# Surface plasmon at a metal–air interface

## Problem

A flat, thick metal pad borders air. Model both as nonmagnetic, isotropic half-spaces with local permittivities.

| Quantity | Value | Status |
|---|---|---|
| Vacuum wavelength $\lambda$ | 400 nm | given |
| Air, relative permittivity $\varepsilon_d$ | 1 | assumed |
| Metal, $\varepsilon_1=\mathrm{Re}\,\varepsilon_m$ | −24 | assumed |
| Metal, $\varepsilon_2=\mathrm{Im}\,\varepsilon_m$ | 5 | assumed |

Conventions: time factor $e^{-i\omega t}$, so $\varepsilon_2>0$ means absorption; $k_0=2\pi/\lambda$; real $\omega$, complex $k_x$.

(a) Derive the dispersion relation of the bound p-polarised wave and show that the wave is bound.

(b) Find the plasmon wavelength and the length $L$ over which the intensity falls to $1/e$ along the interface.

(c) Derive $L$ to first order in the loss and compare.

## Solution

### (a) Dispersion relation

Air fills $z>0$, metal $z<0$. Continuity of $H_y$ gives both sides the same amplitude $A$:

$$H_y=A\,e^{ik_xx-\kappa_dz}\ (z>0),\qquad H_y=A\,e^{ik_xx+\kappa_mz}\ (z<0).$$

A bound wave needs $\mathrm{Re}\,\kappa_d>0$ and $\mathrm{Re}\,\kappa_m>0$. The wave equation in each medium gives

$$\kappa_d^2=k_x^2-\varepsilon_dk_0^2,\qquad \kappa_m^2=k_x^2-\varepsilon_mk_0^2 .$$

From Maxwell's curl equation, $E_x=\partial_zH_y/(i\omega\varepsilon_0\varepsilon)$. Continuity of $E_x$ requires

$$\frac{\kappa_d}{\varepsilon_d}=-\frac{\kappa_m}{\varepsilon_m}.$$

Square and insert the wave equations:

$$\varepsilon_m^2(k_x^2-\varepsilon_dk_0^2)=\varepsilon_d^2(k_x^2-\varepsilon_mk_0^2)$$

$$k_x^2(\varepsilon_m^2-\varepsilon_d^2)=k_0^2\,\varepsilon_m\varepsilon_d(\varepsilon_m-\varepsilon_d).$$

For $\varepsilon_m\neq\pm\varepsilon_d$,

$$\boxed{k_x=k_0\sqrt{\frac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d}}}$$

Squaring can add false roots, so return to the unsquared condition. It is met by

$$\kappa_d=k_0\varepsilon_dq,\qquad \kappa_m=-k_0\varepsilon_mq,\qquad q=\frac{1}{\sqrt{-(\varepsilon_m+\varepsilon_d)}},$$

with the principal root.

- **Lossless metal:** $\kappa_d^2>0$ requires $\varepsilon_m<-\varepsilon_d$. Then $\kappa_m>0$ too.
- **Lossy metal with $\varepsilon_1<-\varepsilon_d$:** $\arg q$ lies between $0$ and $\pi/4$, and $\arg(-\varepsilon_m)$ between $-\pi/2$ and $0$. Both decay constants therefore have positive real parts.

Here $\varepsilon_1+\varepsilon_d=$ −23, which is negative: the wave is bound. The $1/e$ depths of $|H_y|^2$, $1/(2\,\mathrm{Re}\,\kappa)$, are 155 nm in air and 6.33 nm in the metal.

### (b) Wavelength and propagation length

Write $k_x=k_0(N'+iN'')$ and $(N'+iN'')^2=a+ib$. Since

$$\frac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d}=\varepsilon_d-\frac{\varepsilon_d^2}{\varepsilon_m+\varepsilon_d},$$

with $D=(\varepsilon_1+\varepsilon_d)^2+\varepsilon_2^2$,

$$a=\varepsilon_d-\frac{\varepsilon_d^2(\varepsilon_1+\varepsilon_d)}{D},\qquad b=\frac{\varepsilon_d^2\varepsilon_2}{D}.$$

Separating the square into real and imaginary parts gives

$$N'=\sqrt{\frac{\sqrt{a^2+b^2}+a}{2}},\qquad N''=\frac{b}{2N'} .$$

Both are positive: the wave runs towards $+x$ and decays that way.

Numbers:

- $a=$ 1.0415, $b=$ 0.009025
- $N'=$ 1.0206, $N''=$ 0.004422
- $k_0=$ 0.01571 nm⁻¹
- $\mathrm{Re}\,k_x=k_0N'=$ 0.01603 nm⁻¹
- $\mathrm{Im}\,k_x=k_0N''=$ 6.95 × 10⁻⁵ nm⁻¹

The plasmon wavelength is

$$\lambda_{sp}=\frac{2\pi}{\mathrm{Re}\,k_x}=\frac{\lambda}{N'},$$

which is **392 nm**.

Intensity scales as $|e^{ik_xx}|^2=e^{-2x\,\mathrm{Im}\,k_x}$. Hence

$$\boxed{L=\frac{1}{2\,\mathrm{Im}\,k_x}}$$

and $L=$ **7.20 µm**.

### (c) First order in the loss

Let $n(\varepsilon)=\sqrt{\varepsilon\varepsilon_d/(\varepsilon+\varepsilon_d)}$. Differentiate $n^2$:

$$2n\,n'=\frac{\varepsilon_d^2}{(\varepsilon+\varepsilon_d)^2}=\frac{n^4}{\varepsilon^2}
\quad\Rightarrow\quad n'=\frac{n^3}{2\varepsilon^2}.$$

For $\varepsilon_1<-\varepsilon_d$, $n(\varepsilon_1)$ is real. Expanding about $\varepsilon_1$ gives, to first order in $\varepsilon_2$,

$$\mathrm{Im}\,k_x\approx k_0\varepsilon_2\,n'(\varepsilon_1)=\frac{k_0\varepsilon_2}{2\varepsilon_1^2}\left(\frac{\varepsilon_1\varepsilon_d}{\varepsilon_1+\varepsilon_d}\right)^{3/2}.$$

Therefore

$$\boxed{L\approx\frac{\varepsilon_1^2}{k_0\varepsilon_2}\left(\frac{\varepsilon_1+\varepsilon_d}{\varepsilon_1\varepsilon_d}\right)^{3/2}}$$

The permittivities are dimensionless, so $1/k_0$ supplies the unit of length. The result is 6.88 µm, which is 4.4 % below the value in (b).

The plot below shows $L$ from the full result and from the first-order formula as $\varepsilon_2$ varies, with $\lambda=$ 400 nm, $\varepsilon_1=$ −24 and $\varepsilon_d=$ 1 held fixed. The two curves merge at small loss and separate as $\varepsilon_2$ grows. The first-order length keeps falling as $1/\varepsilon_2$, whereas the full result passes through a minimum and rises again.

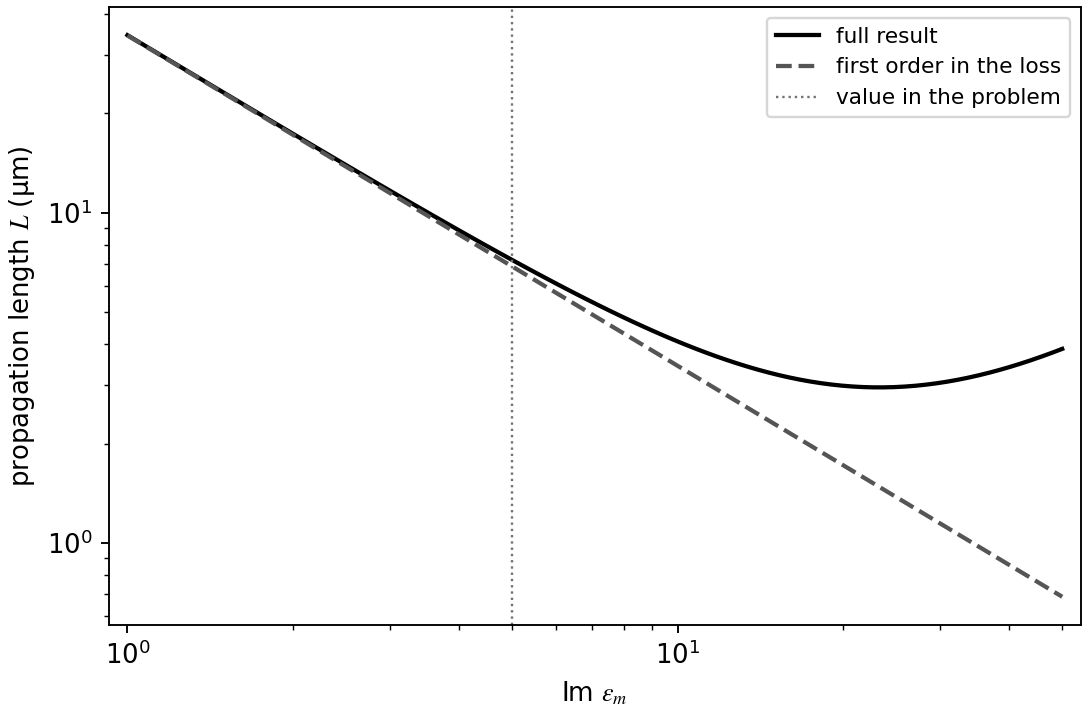

All numerical results belong to the model with the assumed permittivities.